# Truncation and rounding in the Hotelling–Schulz inverse

The Hotelling–Schulz iteration builds the inverse of an overlap matrix from matrix products, and each step squares the residual. The resulting error law assumes that every new iterate is stored without error. Dropping small elements to keep the iterate sparse breaks this assumption, and so does rounding. The residual then gains a term of first order in the storage error, which sets a floor under the accuracy that can be guaranteed.

## Conventions and the error-free result

Let $S$ be the $N\times N$ overlap matrix of $N$ real, normalised, linearly independent basis functions. It is symmetric and positive definite. Its extreme eigenvalues are $\lambda_{\min}$ and $\lambda_{\max}$, and its condition number is $\kappa=\lambda_{\max}/\lambda_{\min}>1$.

The symbol $\|A\|$ denotes the spectral norm, the largest factor by which $A$ stretches a vector. For a symmetric matrix it is the largest absolute eigenvalue. It obeys the triangle inequality and $\|AB\|\le\|A\|\,\|B\|$.

An approximate inverse $X_n$ is judged by its residual $R_n=I-SX_n$, where $I$ is the identity. Since $S^{-1}-X_n=S^{-1}R_n$, the number $\|R_n\|$ bounds the relative error $\|S^{-1}-X_n\|/\|S^{-1}\|$.

The iteration is $X_{n+1}=2X_n-X_nSX_n$. For any square matrix $X$ of the same size, multiplying out gives

$$
I-S\,(2X-XSX)=I-2SX+SXSX=(I-SX)^2. \tag{1}
$$

Applying this identity $n$ times yields $R_n=R_0^{2^n}$.

Start from $X_0=2I/(\lambda_{\min}+\lambda_{\max})$. Then $R_0$ is symmetric, and an eigenvalue $\lambda$ of $S$ becomes the eigenvalue $1-2\lambda/(\lambda_{\min}+\lambda_{\max})$ of $R_0$. These values run from $+\rho$ at $\lambda_{\min}$ to $-\rho$ at $\lambda_{\max}$, so that

$$
\|R_n\|=\rho^{2^n},\qquad \rho=\frac{\kappa-1}{\kappa+1}<1. \tag{2}
$$

A tolerance $\varepsilon$, with $0<\varepsilon<\rho$, is met at the first integer $n$ not below

$$
n_*=\log_2\frac{\ln(1/\varepsilon)}{\ln(1/\rho)}<\log_2\!\left[\frac{\kappa}{2}\ln\frac1\varepsilon\right]. \tag{3}
$$

The inequality follows from $\ln(1/\rho)=2\,\mathrm{artanh}(1/\kappa)>2/\kappa$. Its two sides approach each other as $\kappa\to\infty$, because $\kappa\,\mathrm{artanh}(1/\kappa)\to1$.

## Where the assumption enters

Identity (1) describes a single step and needs no assumption about $X$. The assumption enters when the steps are chained: the matrix fed into one step must be the unaltered result of the step before.

Linear scaling gives a reason to alter it. A product of two matrices with at most $w$ nonzero elements per row takes at most $Nw^2$ multiplications, which is linear in $N$ at fixed $w$. The error-free iteration does not hold $w$ fixed. Writing the update as $X_{n+1}=X_n(I+R_n)$ and multiplying out the factors gives

$$
X_n=X_0\prod_{l=0}^{n-1}\left(I+R_0^{2^l}\right)=X_0\sum_{k=0}^{2^n-1}R_0^{k}.
$$

This is a polynomial of degree $2^n-1$ in $S$. It can couple two basis functions joined by a chain of up to $2^n-1$ nonzero overlaps, so its reach grows with every step. Setting small elements to zero limits this fill-in, at the price of changing the iterate.

To drop the assumption, let $E_n$ be the difference between the stored matrix and the ideal update:

$$
X_{n+1}=2X_n-X_nSX_n+E_n,\qquad \|E_n\|\le\delta. \tag{4}
$$

The matrices $S$ and $X_0$ are still taken to be free of error. The $E_n$ need not be symmetric and need not commute with $S$.

The bound $\delta$ can be tied to the error per element. Suppose the update is formed and then truncated or rounded once, so that at most $p$ elements in each row and column change, each by at most $\tau$. The spectral norm cannot exceed the geometric mean of the largest absolute row sum and the largest absolute column sum. Hence $\delta=p\tau$ is a valid bound.

Inserting (4) into the definition of the residual and using (1) gives

$$
R_{n+1}=R_n^2-SE_n,\qquad \|SE_n\|\le d\equiv\lambda_{\max}\,\delta. \tag{5}
$$

Each step squares the old residual and then adds a new one of norm at most $d$. This dimensionless number is the small parameter of the correction.

## The first correction

Write $R_n=R_0^{2^n}+\Delta_n+O(d^2)$ at fixed $n$, where $\Delta_n$ is linear in the storage errors. Substituting in (5) and collecting the linear terms gives

$$
\Delta_{n+1}=R_0^{2^n}\Delta_n+\Delta_nR_0^{2^n}-SE_n,\qquad \Delta_0=0. \tag{6}
$$

Both orders of the product appear because $\Delta_n$ need not commute with $R_0$. Taking norms and using (2),

$$
\|\Delta_{n+1}\|\le 2\rho^{2^n}\|\Delta_n\|+d.
$$

By induction, $\|\Delta_n\|\le d\,G_n$, where the gain $G_n$ obeys

$$
G_{n+1}=2\rho^{2^n}G_n+1,\qquad G_0=0. \tag{7}
$$

To solve (7), follow the error made in storing $X_j$. It enters with weight 1 and is multiplied by $2\rho^{2^l}$ in each later step, for $l=j,\dots,n-1$. The exponents add up to $2^n-2^j$, and there are $n-j$ factors of 2. Summing over $j$ gives the corrected error law:

$$
\boxed{\;\|R_n\|\le\rho^{2^n}+d\,G_n+O(d^2),\qquad G_n=\sum_{j=1}^{n}2^{\,n-j}\,\rho^{\,2^n-2^j}\;} \tag{8}
$$

The coefficient $G_n$ cannot be lowered. Let $u$ be a unit eigenvector of $S$ for $\lambda_{\max}$, and choose $E_n=-\delta\,uu^{\mathsf T}$ at every step. Then $-SE_n=d\,uu^{\mathsf T}$, and (6) is solved by $\Delta_n=d\,G_n\,uu^{\mathsf T}$. For $n\ge1$ this adds $d\,G_n$ to the largest eigenvalue of $R_0^{2^n}$, so the bound is attained. This choice of errors is called the worst case below.

The factor $2\rho^{2^n}$ in (7) decides what becomes of old errors. While the error-free residual exceeds $1/2$, a step can amplify them. Once it is below $1/2$, each step damps them. The factor tends to zero, so $G_n$ stays bounded, and (7) then gives $G_n\to1$.

In this limit $\Delta_n$ reduces to its last term, $-SE_{n-1}$, because the remaining terms have a norm of at most $d\,(G_n-1)$. From $X_n-S^{-1}=-S^{-1}R_n$ it follows that, to first order and at large $n$,

$$
X_n-S^{-1}\simeq E_{n-1}.
$$

The iteration removes the errors of the earlier steps, and the computed inverse carries the error of the last one.

## The floor and the step count

The terms left out of (8) can be bounded with a scalar recurrence. Taking norms in (5) shows by induction that $\|R_n\|\le y_n$, where

$$
y_{n+1}=y_n^2+d,\qquad y_0=\rho. \tag{9}
$$

In the worst case, $u$ is an eigenvector of $R_n$ with eigenvalue $y_n$ for $n\ge1$, so this bound is attained too. Differentiating (9) with respect to $d$ at $d=0$ reproduces (7). Thus (8) is the first-order expansion of $y_n$.

For $d<1/4$ the recurrence has two fixed points,

$$
y_\pm=\frac{1\pm\sqrt{1-4d}}{2},\qquad y_-=d+d^2+O(d^3). \tag{10}
$$

In terms of them,

$$
y_{n+1}-y_n=(y_n-y_-)(y_n-y_+),\qquad y_{n+1}-y_-=(y_n-y_-)(y_n+y_-).
$$

If $y_n$ lies between the fixed points, the first relation says that the sequence falls, and the second that it stays above $y_-$. It therefore converges to $y_-$, which is the floor. The starting value lies between the fixed points when $\rho^2+d<\rho$, that is, when

$$
d<\rho(1-\rho)=\frac{2(\kappa-1)}{(\kappa+1)^2}. \tag{11}
$$

Under this condition, a tolerance $\varepsilon<1/2$ is guaranteed after finitely many steps if $y_-<\varepsilon$. This is equivalent to $d<\varepsilon(1-\varepsilon)$, and gives a rule for the error per element:

$$
\tau<\frac{\varepsilon(1-\varepsilon)}{p\,\lambda_{\max}}. \tag{12}
$$

The step count changes as well. Since $y_{n-1}\ge\rho^{2^{n-1}}$, recurrence (9) gives $y_n\ge\rho^{2^n}+d$ for $n\ge1$. In the worst case, reaching a tolerance $\varepsilon>y_-$ therefore requires $\rho^{2^n}\le\varepsilon-d$, or $n\ge n_d$ with

$$
n_d=\log_2\frac{\ln[1/(\varepsilon-d)]}{\ln(1/\rho)}\simeq n_*+\frac{d}{\varepsilon\,\ln(1/\varepsilon)\,\ln2}. \tag{13}
$$

The last form is the expansion to first order in $d/\varepsilon$, and at fixed $d$ and $\varepsilon$ its shift does not depend on $\kappa$. Equation (13) is a necessary count for the worst case. A sufficient count is the first $n$ with $y_n\le\varepsilon$.

## Size of the correction for H₂

Take the process gas H₂ in a minimal basis, with one normalised function on each atom and a given overlap $s$ = 0.66:

$$
S=\begin{pmatrix}1&s\\ s&1\end{pmatrix},\qquad S^{-1}=\frac{1}{1-s^2}\begin{pmatrix}1&-s\\ -s&1\end{pmatrix}.
$$

The eigenvalues are $\lambda_{\max}=1+s$ = 1.66 and $\lambda_{\min}=1-s$ = 0.340, so $\kappa$ = 4.88. They add up to 2, which makes $X_0=I$ and $\rho=s$.

Here $R_0^2=s^2I$, which commutes with every matrix. Equation (6) can then be solved for arbitrary storage errors:

$$
\Delta_n=-\sum_{j=1}^{n}2^{\,n-j}\,s^{\,2^n-2^j}\,SE_{j-1}. \tag{14}
$$

The largest factor that acts on an earlier error is $2s^2$ = 0.871. It is below 1, so no step amplifies the first-order error inherited from earlier steps.

As a model of the storage error, assume that each element is rounded to the nearest multiple of $q$ = 0.0001 after every update. The corrections below belong to this assumed grid. Each element changes by at most $\tau=q/2$, and $p=2$, so $\delta=q$ and $d$ = 1.66 × 10⁻⁴. The limit in (11) is 0.224, so the condition is met.

The eigenvector for $\lambda_{\max}$ is $u=(1,1)^{\mathsf T}/\sqrt2$. The worst case therefore consists of lowering all four elements by $\tau$ at every step. The table compares it with the error-free law and, in the last column, with the residual norm of the iteration that rounds to the grid.

| $n$ | Error-free $s^{2^n}$ | Gain $G_n$ | Correction $d\,G_n$ | Worst case $y_n$ | Rounded iteration |
|---|---|---|---|---|---|
| 1 | 0.4356 | 1.000 | 1.66 × 10⁻⁴ | 0.4358 | 0.4356 |
| 2 | 0.1897 | 1.871 | 3.11 × 10⁻⁴ | 0.1901 | 0.1898 |
| 3 | 0.03600 | 1.710 | 2.84 × 10⁻⁴ | 0.03629 | 0.03604 |
| 4 | 0.001296 | 1.123 | 1.86 × 10⁻⁴ | 0.001483 | 0.001344 |
| 5 | 1.680 × 10⁻⁶ | 1.003 | 1.66 × 10⁻⁴ | 1.682 × 10⁻⁴ | 1.600 × 10⁻⁵ |
| 6 | 2.824 × 10⁻¹² | 1.000 | 1.66 × 10⁻⁴ | 1.660 × 10⁻⁴ | 1.600 × 10⁻⁵ |

**The residual.** The correction is 0.79 % of the error-free residual after three steps and 14 % after four. After five steps it is the larger term, by a factor of 99. The higher orders, $y_n-s^{2^n}-d\,G_n$, amount to at most 0.047 % of the correction in any row. The worst case settles at the floor $y_-$ = 1.660 × 10⁻⁴.

**The rounded iteration.** Its residual lies below $y_n$ in every row. The fifth iterate has diagonal elements 1.7718 and off-diagonal elements -1.1694, against 1.771793 and -1.169383 for $S^{-1}$. The sixth step returns the same matrix, and so does every later one. The residual stays at 1.6 × 10⁻⁵, a factor of 10 below the worst-case floor.

From the fifth step on, the worst case and the rounded iteration level off, the first at the floor $y_-$ and the second below it, while the error-free residual keeps falling. The plot shows the three residual norms against the step $n$ for $s$ = 0.66 and the assumed grid $q$ = 0.0001, with $s^{2^n}$ drawn as a continuous curve. Through the fourth step they nearly coincide on the logarithmic scale.

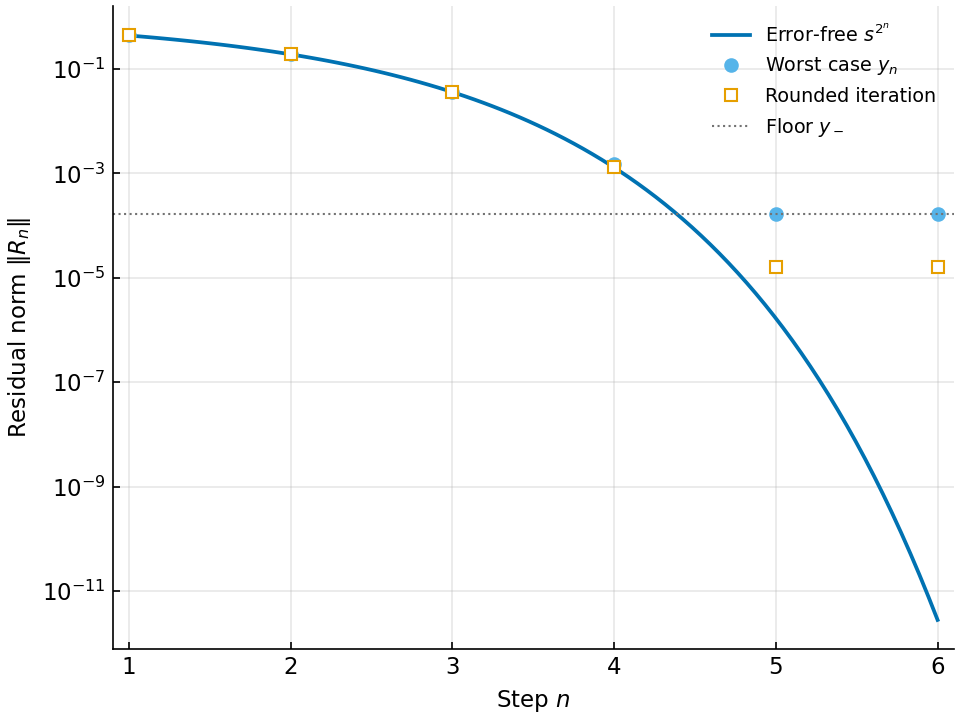

**A tolerance above the floor.** For $\varepsilon$ = 0.001, equation (3) gives $n_*$ = 4.055, and its large-$\kappa$ form gives 4.076. Equation (13) raises $n_*$ by 0.037, or by 0.035 in its first-order form. The count remains five steps, and $y_5<\varepsilon$ confirms that five suffice. For tolerances between 0.00130 and 0.00148, the worst case needs five steps where the error-free iteration needs four.

**A tolerance below the floor.** For $\varepsilon$ = 0.000001, equation (3) gives $n_*$ = 5.055, or six steps. On the assumed grid, neither the worst case nor the rounded iteration reaches this tolerance at any $n$. By (12), it is guaranteed once the error per element is below 3.01 × 10⁻⁷.

## Range of validity

Equations (5) to (9) rest on a symmetric positive definite $S$ with known extreme eigenvalues, on error-free $S$ and $X_0$, and on storage errors of norm at most $\delta$ at every step. Equation (8) is an expansion in $d$ at fixed $n$, while (9) bounds all orders. Condition (11) is sufficient for convergence to the floor and is assumed in rule (12). Equation (14) uses $R_0^2=s^2I$, which holds for the two-function basis.